Frozen occupations in adiabatic TD-RDMFT: limits and scales for H₂

On "occupations freeze". Use atomic units. In time-dependent reduced-density-matrix functional theory the interaction energy is W = ½Σ w_pqrs Γ_pqrs, with integrals w_pqrs = ⟨pq|rs⟩ and two-matrix Γ_pqrs = ⟨a_p†a_q†a_s a_r⟩ over natural spin orbitals φ_k. One-body terms drop out of the Heisenberg equation for the occupations, leaving

dn_k/dt = 2·Im Σ_qrs w_kqrs Γ_kqrs = ∂W/∂α_k,

where φ_k → exp(iα_k)φ_k at fixed Γ. An adiabatic functional that builds Γ from instantaneous occupations and leaves W phase-invariant therefore freezes every n_k.

On "the phases". A two-electron singlet Ψ = Σ c_k φ_k(1)φ_k(2) has n_k = |c_k|² per spin and a phase-dependent W = Σ c_k* c_l w_kkll.

For H₂ at fixed distance R, assume 1s orbitals A, B of form exp(−ρ)/√π, with ρ the distance from each nucleus and S their overlap. For gerade singlets the natural orbitals are g, u ∝ A ± B. Configurations g² and u² have coupling and splitting

K = w_gguu, Δ = 2(h_uu − h_gg) + w_uuuu − w_gggg,

where h is the one-electron Hamiltonian. A gerade one-body perturbation v adds f = 2(v_uu − v_gg) to Δ. With c_g = √(1−n) and c_u = √n exp(−iθ), up to a common phase, the Schrödinger equation becomes

dn/dt = −∂E/∂θ, dθ/dt = ∂E/∂n,
E = (Δ+f)n + 2√(n(1−n)) K cos θ.

On "the static limit". The unperturbed minimum lies at θ = π, n₀ = (1−Δ/Ω)/2, with Ω = √(Δ²+4K²). Its curvatures are E_nn = Ω³/(2K²) and E_θθ = 2K²/Ω. Linearising at frequency ω gives

χ(ω) = δn/f = −2K²/[Ω(Ω²−ω²)].

The pole is the diagonal double excitation g² → u². Fixing θ = π and reading K as the exchange integral w_guug makes the functional phase-invariant. Minimising it still gives χ₀ = −1/E_nn = χ(0), but its dynamics gives zero for every ω ≠ 0, losing both pole and static limit.

On dimensions. Since χ is an inverse energy, Kχ depends on two ratios, x = Δ/(2·K) and ω/Ω:

4Kχ = −(1+x²)^(−3/2)/(1−ω²/Ω²).

On frequency. Geometric series give

ω ≪ Ω: χ/χ₀ ≈ 1 + ω²/Ω²,
ω ≫ Ω: χ/χ₀ ≈ −(Ω²/ω²)(1 + Ω²/ω²).

Freezing is thus the high-frequency limit, with crossover at ω = Ω.

On correlation. Binomial series give

x ≫ 1: n₀ ≈ 1/(4x²) − 3/(16x⁴), Ω/(2·K) ≈ x + 1/(2x), −4Kχ₀ ≈ 1/x³ − 3/(2x⁵),
x ≪ 1: n₀ ≈ (1−x)/2, Ω/(2·K) ≈ 1 + x²/2, −4Kχ₀ ≈ 1 − 3x²/2.

The crossover is x = 1.

On distance. Since gu = (A²−B²)/(2√(1−S²)), integration gives

K = (5/8 − J)/[2(1−S²)],
S = exp(−R)(1 + R + R²/3),
J = w_ABAB = 1/R − exp(−2R)(1/R + 11/8 + 3R/4 + R²/6).

Likewise,

h_uu = −½ + [exp(−R)(1+R) − 1/R + exp(−2R)(1+1/R)]/(1−S).

At small R, K ≈ 1/8 + R²/60 and h_uu ≈ ½ − 2R, which supplies the linear term in Δ ≈ 4.04 − 4R. Hence x tends to the finite value 16.2.

At large R, every uncancelled term of Δ contains the product AB, so x decays exponentially. Then Ω ≈ 5/8 − 1/R, and the missed response per unit f stays finite: χ₀ ≈ −(4/5)[1 + 8/(5R)].

Inserting the distance-dependent K and Δ into the static limit χ₀ = −2K²/Ω³ gives the response plotted against R, beside its large-R form and the zero that frozen occupations give as ω → 0. The missed response is small at short distance and grows steeply in magnitude through the crossover x = 1 at R = 3.20 bohr. It then passes a shallow extremum and approaches the large-R form.

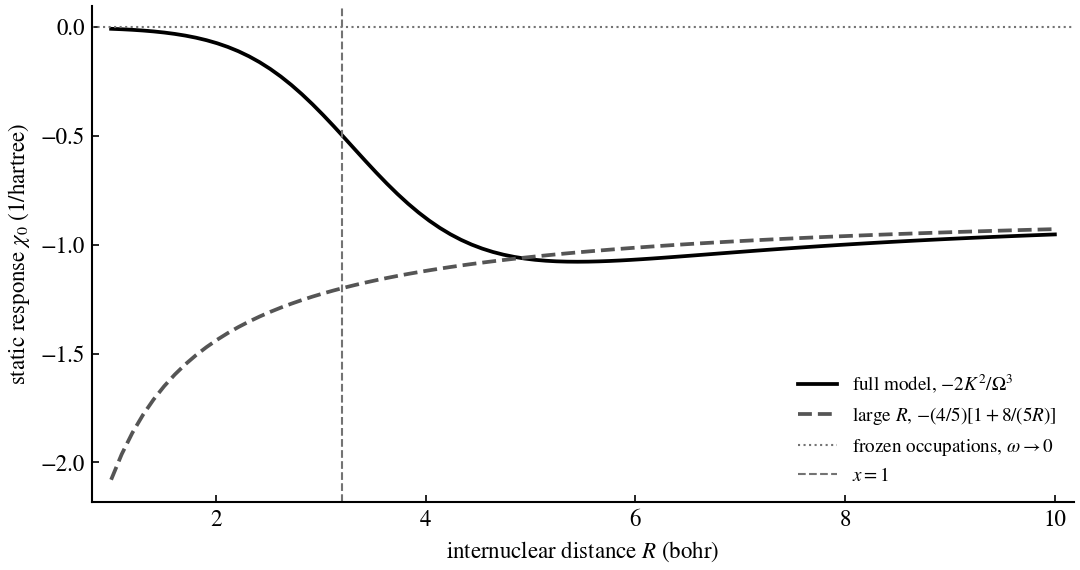

On numbers. The model crosses x = 1 at R = 3.20 bohr:

R (bohr) | x | n₀ | Ω (hartree) | χ₀ (1/hartree)
1.4 | 4.44 | 0.0122 | 1.28 | −0.0190
3.20 | 1 | 0.146 | 0.504 | −0.496
5 | 0.245 | 0.381 | 0.442 | −1.07
8 | 0.0226 | 0.489 | 0.500 | −0.999

From the first row to the last, the static response that frozen occupations miss grows by a factor of 53.